Hi Leilani,

For your 6 Ω niobium resistor, take the dirtiest of the three films, with an impurity scattering time of 5 fs, and make the wire about 100 nm long. If the aim is to send as little heat as possible into the wire's own lattice, that is the best of the 6 Ω designs drawn here.

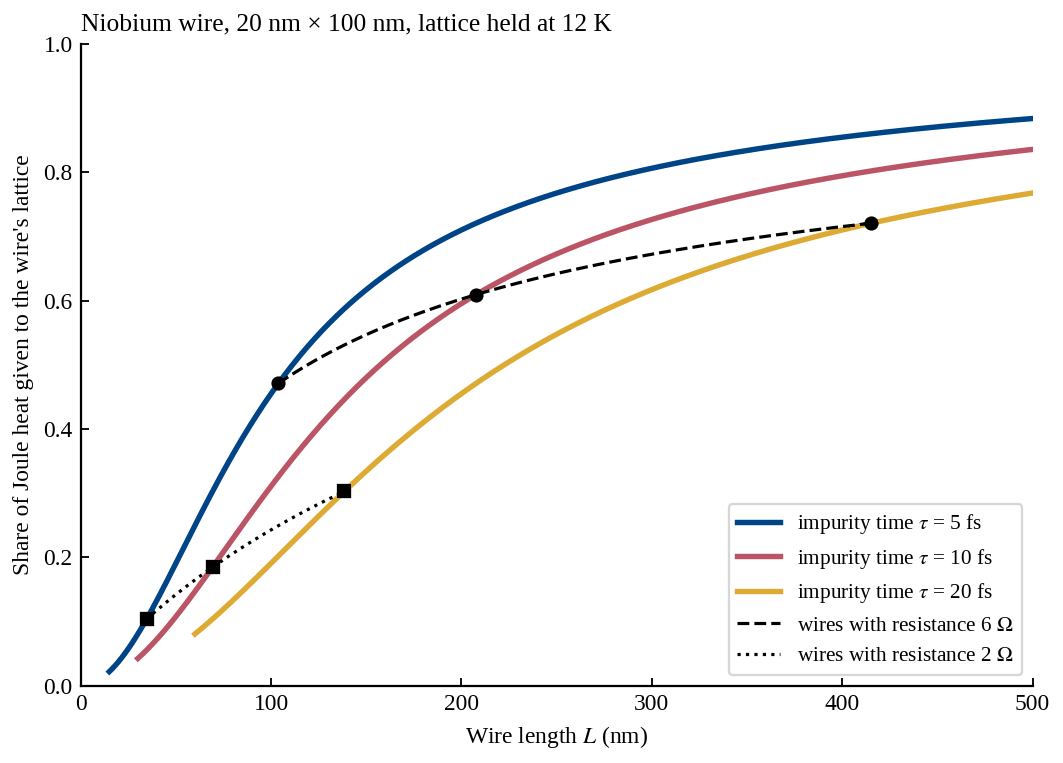

Go up any vertical line and the 5 fs film gives the lattice its largest share. But your resistance is fixed, not your length, so follow the dashed line instead and compare the heights of its two end dots. At the same current all these wires produce the same total heat. Going from the right-hand dot to the left-hand one keeps about a quarter of that total out of the lattice and sends it into the contacts.

The reason is that impurities turn the electrons but take almost no energy from them. The heat stays with the electrons until they emit phonons, and meanwhile it diffuses. Making the scattering time four times shorter only halves the distance the heat diffuses, yet it lets you cut the wire to a quarter of its length. Measured in diffusion distances, the contacts are then twice as close.

Two things to check on your side:

- **Total heat or hot spot?** The wire shrinks by more than the lattice's share does, so the lattice receives more heat per nanometre. If local heating is what hurts you, choose the 20 fs film at about 415 nm.
- **Don't take a heat budget from the vertical axis.** The curves come from a diffusion model for normal-state niobium, with thermal electrons and with lattice and contacts held at 12 K. A real film's lattice warms up, which can push the shares far below those drawn. The ranking should survive, because it rests on how length and diffusion distance scale with the scattering time.

Either way, the contacts need a good heat sink.

Best,
Tomasz